\section*{Gate delay under separate length and voltage factors}

I divide every dimension of a field-effect transistor by $k$ and every voltage by $u$, with $k>0$ and $u>0$ independent of each other. I want the factor by which the intrinsic delay
\begin{equation}
\tau=\frac{CV}{I}
\end{equation}
changes. This is the time in which a constant current $I$ removes the charge $CV$ from a capacitance $C$ charged to the supply voltage $V$. The two results I derive are
\begin{equation}
\frac{\tau'}{\tau}=\frac{u}{k^2}\ \text{(mobility-limited)},\qquad
\frac{\tau'}{\tau}=\frac1k\ \text{(fully velocity-saturated)}.
\end{equation}
A prime marks the scaled device throughout. I obtain both from one current law, which also gives the factor between the two limits.

\section*{Premises and conventions}

\begin{enumerate}
\item The transistor is an n-channel thin-film device of channel length $L$, width $W$ and gate-insulator thickness $t$. The source is at $x=0$ and at zero potential; the drain is at $x=L$. The channel potential is $v(x)$, and $I$ is counted positive from drain to source.
\item With the gate at $V$ and a threshold $V_T<V$, the magnitude of the mobile charge per area is
\begin{equation}
Q(x)=c\,[G-v(x)],\qquad c=\frac{\varepsilon}{t},\qquad G=V-V_T .
\end{equation}
This is the gradual-channel approximation with a position-independent threshold.
\item Electrons drift at the speed
\begin{equation}
w=\frac{\mu E}{1+E/E_c},\qquad E=\frac{dv}{dx}\ge 0,\qquad E_c=\frac{v_s}{\mu},
\end{equation}
so that $w\to\mu E$ at low field and $w\to v_s$ at high field. Diffusion current is left out.
\item Once the drain voltage exceeds the value at which the current peaks, the current stays at its peak.
\item The load is the insulator capacitance of one identical gate, $C=cWL$.
\item Scaling means $L'=L/k$, $W'=W/k$, $t'=t/k$, $V'=V/u$ and $V_T'=V_T/u$. The material parameters $\varepsilon$, $\mu$ and $v_s$ keep their values, and hence so does $E_c$.
\end{enumerate}

The threshold is one of the scaled voltages. Therefore $G'=G/u$, and the ratio $g=G/V$ is unchanged.

\section*{Current below the peak}

The current is width times charge per area times speed:
\begin{equation}
I=Wc\,(G-v)\,\frac{\mu\,dv/dx}{1+(1/E_c)\,dv/dx}.
\end{equation}
I multiply by the denominator and collect the terms in $dv/dx$:
\begin{equation}
I\,dx=\left[Wc\mu\,(G-v)-\frac{I}{E_c}\right]dv .
\end{equation}
In steady state $I$ does not depend on $x$. I can therefore integrate from source to drain, with $v$ running from $0$ to the drain voltage $V_d$:
\begin{equation}
IL=Wc\mu\left(GV_d-\frac{V_d^2}{2}\right)-\frac{I V_d}{E_c}.
\end{equation}
Solving for $I$, and using $\mu E_c=v_s$ with the abbreviation $D=E_cL$, I get
\begin{equation}
I(V_d)=Wc\,v_s\,\frac{GV_d-V_d^2/2}{D+V_d}.
\end{equation}
The voltage $D$ is the drop that a uniform field $E_c$ would produce along the channel.

\section*{The peak current}

The derivative of the fraction has the sign of
\begin{equation}
(G-V_d)(D+V_d)-\left(GV_d-\frac{V_d^2}{2}\right)=GD-DV_d-\frac{V_d^2}{2}.
\end{equation}
The right-hand side is positive at $V_d=0$ and falls steadily for $V_d>0$. It thus has one positive zero, and that zero is the maximum of the current:
\begin{equation}
V_{ds}=-D+\sqrt{D^2+2GD}.
\end{equation}
I now introduce
\begin{equation}
s=\frac{G}{D}=\frac{G}{E_cL},\qquad r=\sqrt{1+2s},
\end{equation}
which gives $V_{ds}=D(r-1)$.

At a stationary point of a quotient, the quotient equals the ratio of the derivatives of numerator and denominator. Here that ratio is $(G-V_{ds})/1$, so the peak current is
\begin{equation}
I_s=Wc\,v_s\,(G-V_{ds}).
\end{equation}
Since $s=(r^2-1)/2$, I have
\begin{equation}
\frac{V_{ds}}{G}=\frac{r-1}{s}=\frac{2}{r+1},
\end{equation}
and therefore
\begin{equation}
I_s=Wc\,v_sG\,f(s),\qquad f(s)=1-\frac{2}{r+1}=\frac{r-1}{r+1}.
\end{equation}
All the competition between mobility and velocity saturation now sits in $f$.

\section*{The two limiting currents}

Dividing $f$ by $s=(r-1)(r+1)/2$ gives
\begin{equation}
\frac{f(s)}{s}=\frac{2}{(r+1)^2}.
\end{equation}
For $s\to0$, $r\to1$ and $f/s\to1/2$. With $v_s/E_c=\mu$ the current becomes
\begin{equation}
I_s\to Wc\,v_sG\,\frac{G}{2E_cL}=\frac{\mu c}{2}\,\frac{W}{L}\,G^2 .
\end{equation}
This is the mobility-limited square law.

For $s\to\infty$, $r\to\infty$ and $f\to1$, so that
\begin{equation}
I_s\to Wc\,v_s\,G .
\end{equation}
This is the fully velocity-saturated current. The length has dropped out, and the dependence on $G$ is linear instead of quadratic.

\section*{Scaling each factor in the limits}

The capacitance per area changes as $c'=\varepsilon/(t/k)=kc$. The load then follows in both limits:
\begin{equation}
C'=c'W'L'=kc\,\frac{W}{k}\,\frac{L}{k}=\frac{C}{k}.
\end{equation}

In the mobility-limited case, $W/L$ is unchanged, $c$ gains a factor $k$, and $G^2$ loses a factor $u^2$. Hence
\begin{equation}
I'=\frac{k}{u^2}\,I,\qquad
\frac{\tau'}{\tau}=\frac{(1/k)(1/u)}{k/u^2}=\frac{u}{k^2}.
\end{equation}

In the velocity-saturated case, $W'c'=(W/k)(kc)=Wc$, and $G$ loses one factor $u$. Hence
\begin{equation}
I'=\frac{I}{u},\qquad
\frac{\tau'}{\tau}=\frac{(1/k)(1/u)}{1/u}=\frac1k .
\end{equation}
The voltage factor cancels because the charge $CV$ and the current are both linear in voltage. In the mobility-limited case the current is quadratic, so one power of $u$ survives.

\section*{The factor between the limits}

I insert $C=cWL$ and $I_s$ into the delay:
\begin{equation}
\tau=\frac{cWL\,V}{Wc\,v_sG\,f(s)}=\frac{L}{v_s\,g\,f(s)}.
\end{equation}
Under scaling $g$ and $v_s$ stay, $L$ is divided by $k$, and
\begin{equation}
s'=\frac{G/u}{E_cL/k}=\frac{k}{u}\,s .
\end{equation}
The delay ratio for any degree of velocity saturation is thus
\begin{equation}
\frac{\tau'}{\tau}=\frac1k\,\frac{f(s)}{f(ks/u)} .
\end{equation}
At fixed $k$ and $u$, the limit $s\to0$ turns the quotient of the two $f$ into $u/k$, and $s\to\infty$ turns it into $1$. These reproduce $u/k^2$ and $1/k$. When both $s$ and $ks/u$ tend to infinity, both values of $f$ tend to $1$, so the ratio tends to $1/k$ and $u$ drops out.

I can also bound the ratio. As $s$ grows, $r$ grows, so $f=1-2/(r+1)$ increases while $f/s=2/(r+1)^2$ decreases. For $k>u$, which means $s'>s$, these two facts read
\begin{equation}
f(s)<f(s')<\frac{k}{u}\,f(s),
\end{equation}
and consequently
\begin{equation}
\frac{u}{k^2}<\frac{\tau'}{\tau}<\frac1k .
\end{equation}
For $k<u$ both inequalities reverse. For $k=u$ the field scale $G/L$ is unchanged, $s'=s$, and the ratio is $1/k$ for every $s$.

The curves for different voltage factors draw together at $1/k$ as $s$ grows. They show $\tau'/\tau$ against the value of $s$ before scaling, with $k=2$ held fixed and $u=1$, $2$ and $4$. Toward small $s$ they separate to their mobility-limited values $u/k^2$, while the curve for $u=k$ stays flat.

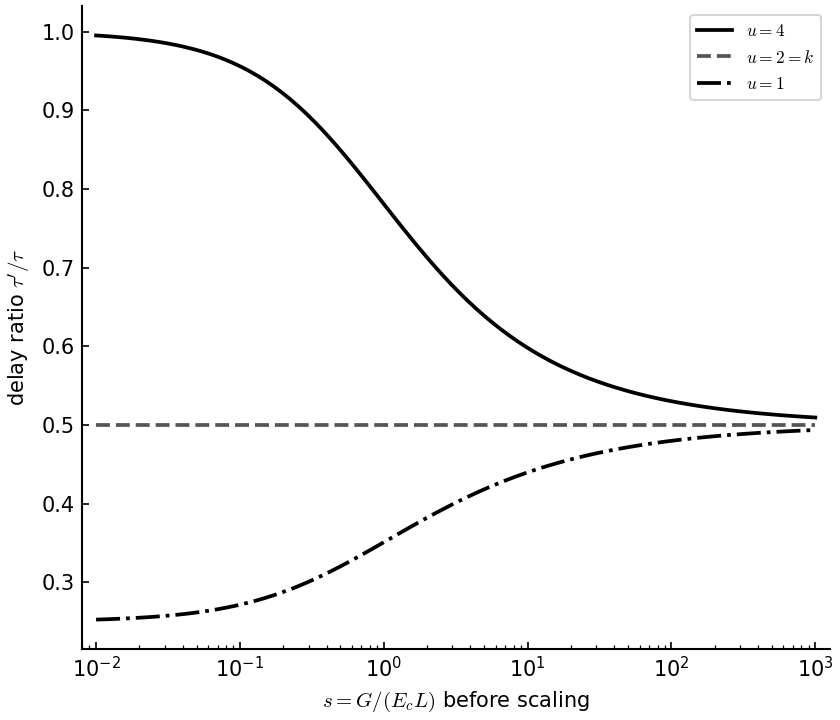

\section*{Does a real discharge follow the same factors?}

The quantity $CV/I$ uses the peak current throughout, whereas the current of a discharging stage falls once the output drops below $V_{ds}$. I check whether this alters the scaling. Let the gate step to $V$ at time zero with the output at $V$ and the pull-up device off. Let the current follow the static law at each instant, and let $0\le V_T<V/2$, so that $1/2<g\le1$.

With $z=V_d/G$ I write $I=Wc\,v_sG\,i(z,s)$, where
\begin{equation}
i(z,s)=
\begin{cases}
\dfrac{s\,(z-z^2/2)}{1+sz}, & z<\dfrac{2}{r+1},\\[2ex]
f(s), & z\ge\dfrac{2}{r+1}.
\end{cases}
\end{equation}
The time for the output to fall from $V$ to $V/2$ follows from $C\,dV_d/d\theta=-I$, with $\theta$ the time:
\begin{equation}
t_h=\int_{V/2}^{V}\frac{C\,dV_d}{I}=\frac{L}{v_s}\int_{1/(2g)}^{1/g}\frac{dz}{i(z,s)} .
\end{equation}

At fixed $z>0$, each branch of $i$ increases with $s$, and each branch of $i/s$ decreases. The branches agree where they meet, because the peak current belongs to both. Hence $i$ increases and $i/s$ decreases across the join as well. For $k>u$ this gives $i(z,s)<i(z,s')<(k/u)\,i(z,s)$ at every $z$ in the integral, and so
\begin{equation}
\frac{u}{k^2}<\frac{t_h'}{t_h}<\frac1k .
\end{equation}

The limits also agree. The integrands $s/i$ for $s\to0$ and $1/i$ for $s\to\infty$ decrease monotonically to their limits, so by monotone convergence I may take the limit inside the integral. For $s\to0$, $s/i$ tends to $1/(z-z^2/2)$ below $z=1$ and to $2$ above it. Using
\begin{equation}
\int\frac{dz}{z-z^2/2}=\ln\frac{z}{2-z}
\end{equation}
and $L/(v_ss)=L^2/(\mu G)$, I find
\begin{equation}
t_h\to\frac{L^2}{\mu G}\left[\ln(4g-1)+\frac{2(1-g)}{g}\right].
\end{equation}
The bracket is unchanged by scaling, and the prefactor changes by $(1/k^2)/(1/u)=u/k^2$. For $s\to\infty$, $i\to1$ and
\begin{equation}
t_h\to\frac{L}{2g\,v_s},
\end{equation}
which changes by $1/k$. The half-swing delay therefore has the same two scaling factors as $CV/I$.

\section*{Illustration: a polysilicon thin-film shrink at fixed voltage}

I shrink a model polysilicon thin-film transistor from $L=$ 4 $\mu$m to $L'=$ 2 $\mu$m at a fixed supply of 10 V. Then $k=$ 2 and $u=$ 1. The threshold stays fixed, while the width and the insulator thickness shrink with the length.

The other parameters are assumed: an initial width of 8 $\mu$m, an initial insulator thickness of 100 nm, a relative permittivity of 4, a threshold of 2 V, an effective mobility of 100 cm$^2$/(V\,s) and a saturation speed of 50 $\mu$m/ns. They give $E_c=$ 5 V/$\mu$m. The delays below are results of this model.

\begin{center}
\begin{tabular}{lcc}
Quantity & before & after\\
\hline
$W$ ($\mu$m) & 8 & 4\\
$t$ (nm) & 100 & 50\\
$s=G/(E_cL)$ & 0.400 & 0.800\\
$f(s)$ & 0.146 & 0.234\\
$C$ (fF) & 11.3 & 5.67\\
$I_s$ ($\mu$A) & 165 & 266\\
$\tau=CV/I_s$ (ps) & 685 & 213\\
$t_h$ (ps) & 345 & 107\\
\end{tabular}
\end{center}

The mobility-limited factor is $u/k^2=$ 0.25, and the velocity-saturated factor is $1/k=$ 0.5. The model device lies between them, with
\begin{equation}
\frac{\tau'}{\tau}=0.311,\qquad \frac{t_h'}{t_h}=0.309.
\end{equation}